Eddy loss of a spherical nodule: a wrong attempt and its repair

Model

A nodule on high-profile copper foil is modelled as an isolated nonmagnetic sphere of radius a and diameter 2 µm, with an assumed conductivity σ = 6 × 10⁷ S/m. All results are this model's. The applied magnetic field, tangential to the foil, is uniform, with peak amplitude H₀ and time factor exp(−iωt), ω = 2πf. The polar angle θ is measured from its direction. Displacement current is neglected.

The skin depth is δ = √(2/(ωμ₀σ)) and the surface resistance is Rs = 1/(σδ) = ωμ₀δ/2. Thick flat metal with surface field H₀ absorbs ½RsH₀² per unit area, so the sphere's mean loss P defines an equivalent flat area S through P = ½RsH₀²S. We want S from 1 to 56 GHz.

The wrong attempt (do not reuse)

W1. Throughout the band, the current flows in a skin much thinner than a.

W2. The sphere therefore expels the field, its surface field has magnitude (3/2)H₀ sin θ, and each surface element absorbs like flat metal.

W3. Hence S = ∫(9/4) sin²θ dA = 6πa² = 18.8 µm² at every frequency in the band. This answer is wrong.

The symptom

By Faraday's law, the applied field induces the azimuthal electric field E₀ = (iωμ₀H₀/2) r sin θ. The field generated by the eddy current density J is inductive and does no net mean work, so

2P = ∫|J|²/σ dV = Re ∫J*E₀ dV.

The Cauchy–Schwarz inequality then gives P ≤ ½σ∫|E₀|² dV. Since ∫r² sin²θ dV = 8πa⁵/15,

S ≤ 8πa⁵/(15δ³).  (1)

At 1 GHz this ceiling is 0.193 µm². W3 exceeds it by a factor of 97.6.

The faulty line

W1 requires δ ≪ a. At 1 GHz, however, δ = 2.05 µm exceeds a = 1 µm. The skin depth exceeds the radius at all frequencies below 1/(πμ₀σa²) = 4.22 GHz.

The mended derivation

Let the field penetrate. With k = (1 + i)/δ, the azimuthal electric field obeys the vector Helmholtz equation inside and is applied plus dipole field outside:

Inside: E = C j₁(kr) sin θ
Outside: E = (iωμ₀H₀/2)(r + b/r²) sin θ

Here j₁ is the spherical Bessel function. Continuity of E and of Hθ = −[∂(rE)/∂r]/(iωμ₀r) at r = a gives

C = 3iωμ₀H₀a/(2 sin ka), b = a³(3w − 1),

where w = 1/(ka)² − cot(ka)/(ka). On the surface,

E = (3/2)iωμ₀H₀aw sin θ, Hθ = −(3/2)H₀(1 − w) sin θ.

Integrating the inward Poynting flux ½Re(E Hθ*) gives P = 3πωμ₀H₀²a³ Im w. With x = a/δ,

S = 6πa²F(x),
F(x) = 2x Im w = (sinh 2x + sin 2x)/(cosh 2x − cos 2x) − 1/x.  (2)

For δ ≪ a, F ≈ 1 − 1/x, and S tends to 6πa².

For δ ≫ a, F ≈ 4x³/45, and S approaches 8πa⁵/(15δ³), the ceiling (1). Relative to its footprint πa², a small nodule thus absorbs the fraction (8/15)(a/δ)³ of the flat-metal loss, which vanishes with a/δ.

Size of the error

W3 overestimates the loss by the factor 1/F. Equation (2) gives:

1 GHz: x = 0.487, S = 0.193 µm², factor 97.8
4.22 GHz: x = 1, S = 1.61 µm², factor 11.7
56 GHz: x = 3.64, S = 13.7 µm², factor 1.37

At 56 GHz, δ = 0.275 µm is below the radius, and W3 is still 37.5% too high, mainly because it omits the term −1/x. At 1 GHz, where δ exceeds the radius, it is too high by about two orders of magnitude.

The frequency f runs from 1 to 56 GHz in the plot, which compares S from (2) with the ceiling (1) and the constant W3 for a = 1 µm and σ = 6 × 10⁷ S/m. Below 4.22 GHz, where δ exceeds a, the full result follows the ceiling closely and lies far below W3. At higher frequencies it bends away from the ceiling and rises toward 6πa², without reaching it in the band.

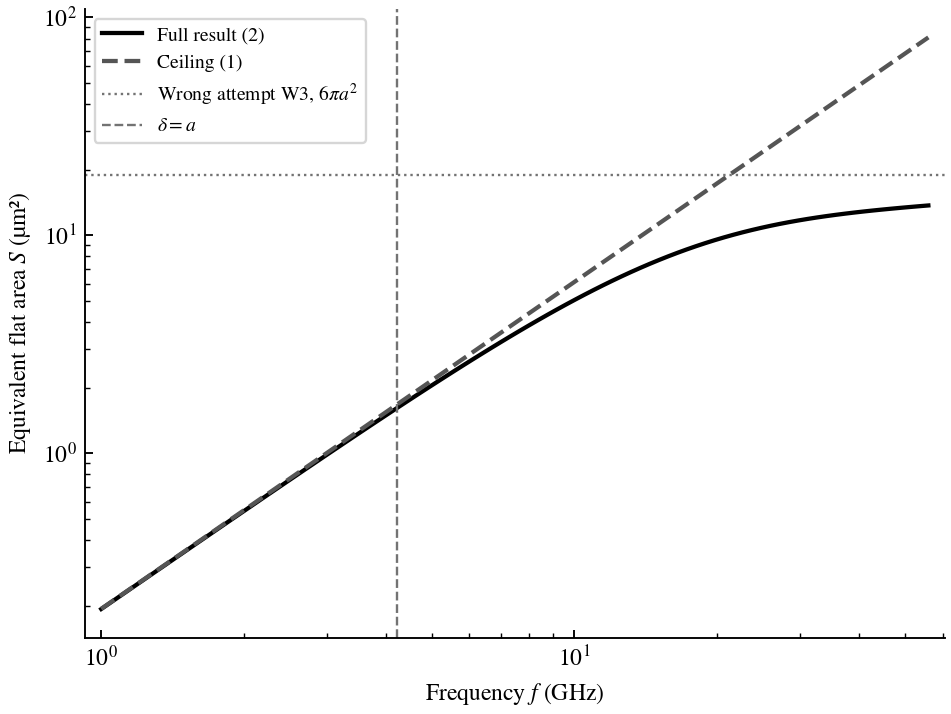

